Thomas–Fermi screening in an AlAs quantum well: what changes when a second valley fills?

QUESTION

I want to calculate how electrons in an AlAs quantum well screen a weak static potential at T = 0, with either one or two conduction-band valleys occupied. My model is as follows.

• The well is a sheet of zero thickness at z = 0 with one occupied subband. The same dielectric fills both sides, and there are no gates.
• The static dielectric constant of AlAs is κ = 10.06 (compiled value, Ioffe Institute, 300 K). I assume that it holds at T = 0 too.
• There are two valleys, X and Y, with elliptical Fermi lines at right angles. Valley X has mass m_l along x and m_t along y; valley Y has m_t along x and m_l along y. I assume m_l = 1.0 m_e and m_t = 0.2 m_e. The spin degeneracy is g_s = 2.
• The total electron density is n = 4 × 10¹¹ cm⁻².
• The applied potential energy is U_ext cos(qx), with U_ext = 0.1 meV and period λ = 100 nm. This is what an electron in the plane would feel if the host were polarised but the sheet held no electrons.

I consider three fillings at the same total density:

A: all electrons in X.
B: half in X and half in Y.
C: n_Y = 2 × 10¹⁰ cm⁻² in Y, the rest in X.

My questions:

1. What is the dielectric function ε(q), and which mass enters the screening wavevector q_TF?
2. How large are the screened potential and the density ripple in A and B?
3. Does q_TF change if I halve n? How far down can the density go before ε at my λ changes?
4. Does C screen like one valley or like two?

ANSWER

Each occupied valley adds the same amount to q_TF, whatever its density, as long as q is smaller than the full width of its Fermi ellipse along q. The mass that enters is m_d = √(m_l m_t). Fillings A and B satisfy the width condition at your λ. In C, valley Y does not, so C lies between one-valley and two-valley screening.

Conventions and premises

The elementary charge is e > 0, so an electron in a potential φ has energy −eφ. The host permittivity is ε_s = κε₀, in SI units. The function ε(q) is dimensionless and describes the sheet electrons alone, since the host is already in ε_s. The response is taken to first order in the potential, each electron feels the average electrostatic field of the others, and the potential does not mix the valleys.

Step 1. How one valley responds

Let the total potential energy in the plane be U cos(qx). It couples the plane wave k to k + q and k − q, with q along x. First-order perturbation theory gives the admixtures

c± = (U/2) / (E(k) − E(k±q)).

With S the area of the sheet, the probability density of that state becomes

|ψ|² = (1/S) [1 + U cos(qx) Σ± 1/(E(k) − E(k±q))].

Now sum over the occupied states. The two signs give equal sums because the Fermi ellipse is symmetric under k → −k. The density change is therefore

δn(x) = −Π_v U cos(qx),

Π_v = 2g_s ∫occ d²k/(2π)² · 1/(E(k+q) − E(k)).

Step 2. Turn the ellipse into a circle

For a valley with masses m_x and m_y, define

k_x = √(m_x/m_d) p_x, k_y = √(m_y/m_d) p_y, m_d = √(m_x m_y).

This change of variables preserves area, because m_x m_y = m_d². The energy becomes E = ħ²p²/(2m_d), and the occupied region becomes a disc of radius p_F. Counting states in the disc gives

n_v = g_s πp_F²/(2π)², so p_F = √(4πn_v/g_s).

The wavevector of the potential is rescaled too:

Q = q √(m_d/m_x).

The response is now

Π_v = [g_s m_d/(π²ħ²)] P∫disc dp_x dp_y / (Q² + 2Qp_x).

P marks a principal value, needed when the line p_x = −Q/2 crosses the disc. The reflection p_x → −Q − p_x reverses the sign of the denominator, so a narrow strip centred on the line cancels in pairs. The unpaired corners at the Fermi line have a share that vanishes with the strip width.

Step 3. Do the integral

The p_y integral gives 2√(p_F² − p_x²). With t = p_x/p_F and s = Q/(2p_F),

Π_v = [g_s m_d/(2π²ħ²s)] K(s),

K(s) = P∫ from −1 to 1 of √(1 − t²)/(t + s) dt.

To evaluate K, use 1 − t² = (1 − s²) − (t + s)(t − s):

K(s) = (1 − s²) L(s) + πs,

L(s) = P∫ from −1 to 1 of dt / [(t + s)√(1 − t²)].

Put t = cos θ and then w = tan(θ/2):

L(s) = P∫ from 0 to ∞ of 2 dw / [(1 + s) − (1 − s)w²].

For s < 1 the integrand has a pole at w = b, where b² = (1 + s)/(1 − s). The substitution w → b²/w exchanges the intervals (0, b) and (b, ∞) and shows that their contributions cancel. Hence L = 0 and K = πs.

For s > 1 there is no pole, and L = π/√(s² − 1). Hence K = π[s − √(s² − 1)].

Therefore

Π_v = D_v G(s), D_v = g_s m_d/(2πħ²),

G = 1 for s ≤ 1,
G = 1 − √(1 − 1/s²) for s > 1.

D_v is the density of states of one valley, spin included. In the range s ≤ 1 the radius p_F has cancelled, and the density has gone with it.

Step 4. The field of the charged sheet

The density ripple δn cos(qx) carries the charge density −e δn cos(qx). Away from the sheet its potential obeys Laplace's equation, so it varies as cos(qx) exp(−q|z|). Gauss's law at the sheet equates 2ε_s q times the potential amplitude to the charge amplitude:

φ_ind = −e δn/(2ε_s q), U_ind = −eφ_ind = e² δn/(2ε_s q).

The true wavevector q stands here, not Q, because the rescaling belongs to the electron masses and not to the field.

Step 5. Close the loop

The amplitude of the density change is δn = −ΠU, where Π is the sum of Π_v over the occupied valleys. Then

U = U_ext + U_ind = U_ext − [e²Π/(2ε_s q)] U,

U = U_ext/ε(q), ε(q) = 1 + e²Π/(2ε_s q).

If every one of the g_v occupied valleys has s ≤ 1, then Π = g_v D_v and

ε(q) = 1 + q_TF/q,

q_TF = g_s g_v m_d e²/(4πε_s ħ²).

In the original variables, s ≤ 1 reads

q ≤ 2p_F √(m_x/m_d).

The right-hand side is the full width of the Fermi ellipse along x. For equal masses it reduces to 2k_F. This answers question 1.

Numbers for A and B

The mass and the wavevector are

m_d = √(1.0 × 0.2) m_e = 0.447 m_e,

q = 2π/(100 nm) = 0.0628 nm⁻¹.

The density of states per valley and the electrostatic prefactor are

D_v = g_s m_d/(2πħ²) = 0.00187 meV⁻¹ nm⁻²,

e²/(2ε_s) = 899 meV nm.

Their product is the contribution of one valley to q_TF, and the units reduce to nm⁻¹:

A (g_v = 1): q_TF = 1.68 nm⁻¹, or 1/q_TF = 0.595 nm.
B (g_v = 2): q_TF = 3.36 nm⁻¹, or 1/q_TF = 0.298 nm.

Next, check the ellipse widths along x against q = 0.0628 nm⁻¹:

A, valley X: 0.474 nm⁻¹.
B, valley X: 0.335 nm⁻¹.
B, valley Y: 0.150 nm⁻¹.

All three exceed q, so the formula applies:

A: ε = 1 + (1.68 nm⁻¹)/(0.0628 nm⁻¹) = 27.7.
B: ε = 1 + (3.36 nm⁻¹)/(0.0628 nm⁻¹) = 54.5.

The screened amplitudes follow from U = U_ext/ε:

A: U = (0.1 meV)/27.7 = 0.00360 meV.
B: U = (0.1 meV)/54.5 = 0.00184 meV.

The magnitude of the density ripple is g_v D_v U:

A: |δn| = 6.73 × 10⁸ cm⁻².
B: |δn| = 6.86 × 10⁸ cm⁻².

The second valley lowers the screened potential by a factor of 1.96, yet the ripple grows by just 1.8 percent. Eliminating Π shows why:

|δn| = (2ε_s q U_ext/e²) [1 − 1/ε(q)].

The prefactor is the ripple that would cancel the applied potential completely, and it contains no valley number. When ε is large, the bracket is close to 1 for either filling. The second valley lets nearly the same charge be moved by a smaller potential.

As a check on A, the ripple produces an opposing energy of amplitude

e²|δn|/(2ε_s q) = 0.09640 meV.

Subtracting this from 0.1 meV leaves 0.00360 meV, the screened amplitude found above.

Halving the density

The formula for q_TF contains no density. The density enters through the width condition. Since s² = Q²/(4p_F²) and p_F² = 4πn_v/g_s, the condition s ≤ 1 is the same as

n_v ≥ n_c, n_c = g_s q² m_d/(16π m_x).

At your λ the two valleys have different thresholds, because they have different masses along x:

X (m_x = m_l): n_c = 7.02 × 10⁹ cm⁻².
Y (m_x = m_t): n_c = 3.51 × 10¹⁰ cm⁻².

In A, the total density may therefore fall to 7.02 × 10⁹ cm⁻² before ε at this λ changes. In B, the Y valley sets the limit. It holds half the electrons, so the total may fall to 7.02 × 10¹⁰ cm⁻². Halving n to 2.00 × 10¹¹ cm⁻² keeps both fillings above their limits, so q_TF and ε stay as they were. This answers question 3.

The lopsided filling C

Valley X holds 3.80 × 10¹¹ cm⁻², above its threshold, so it contributes in full. Valley Y holds 2 × 10¹⁰ cm⁻², below its threshold of 3.51 × 10¹⁰ cm⁻². For Y we need the branch s > 1, where 1/s² = n_Y/n_c:

G_Y = 1 − √(1 − n_Y/n_c) = 0.344.

Valley Y thus supplies this fraction of a full valley's response. The dielectric function is

ε = 1 + (1 + G_Y)(1.68 nm⁻¹)/(0.0628 nm⁻¹) = 36.9,

and the screened amplitude is

U = (0.1 meV)/36.9 = 0.00271 meV.

This ε lies between the values for A and B. For question 4, then, C screens like neither one full valley nor two at λ = 100 nm.

The answer depends on the period. Valley Y contributes in full once q drops to the width of its ellipse along x, which happens at

λ_c = λ √(n_c/n_Y) = 133 nm.

For any longer period, C has the same ε as B at that period, although Y holds just 5 percent of the electrons. The threshold n_c falls as 1/λ². In the limit of long periods, any nonzero density in Y therefore gives the two-valley q_TF at T = 0.

The curve for C starts close to that for A at short periods and joins that for B at λ_c = 133 nm. Plotted is ε against the period λ for the three fillings, with the total density fixed at 4 × 10¹¹ cm⁻² and n_Y = 2 × 10¹⁰ cm⁻² in C.

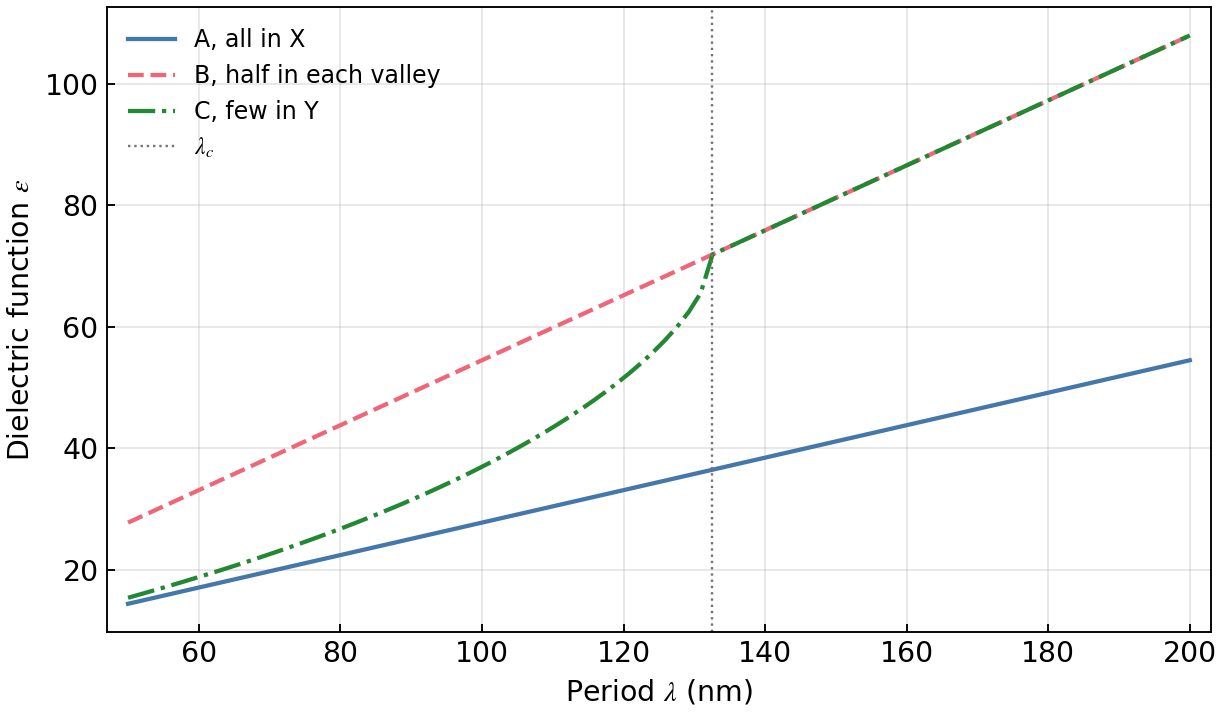

Is the potential weak enough?

The smallest Fermi energy in the three fillings is that of valley Y in C:

E_F = n_Y/D_v = 0.107 meV.

The screened amplitude in C is 0.025 of this energy. In A and B the screened amplitude is also below a tenth of the Fermi energy of every occupied valley. The numbers are thus consistent with the premise of a small perturbation.

Summary for λ = 100 nm

A: ε = 27.7, U = 0.00360 meV.
B: ε = 54.5, U = 0.00184 meV.
C: ε = 36.9, U = 0.00271 meV.

These values belong to the model with the assumed masses. For other masses, q_TF scales as √(m_l m_t), while the thresholds for q along x scale as √(m_t/m_l) for X and √(m_l/m_t) for Y.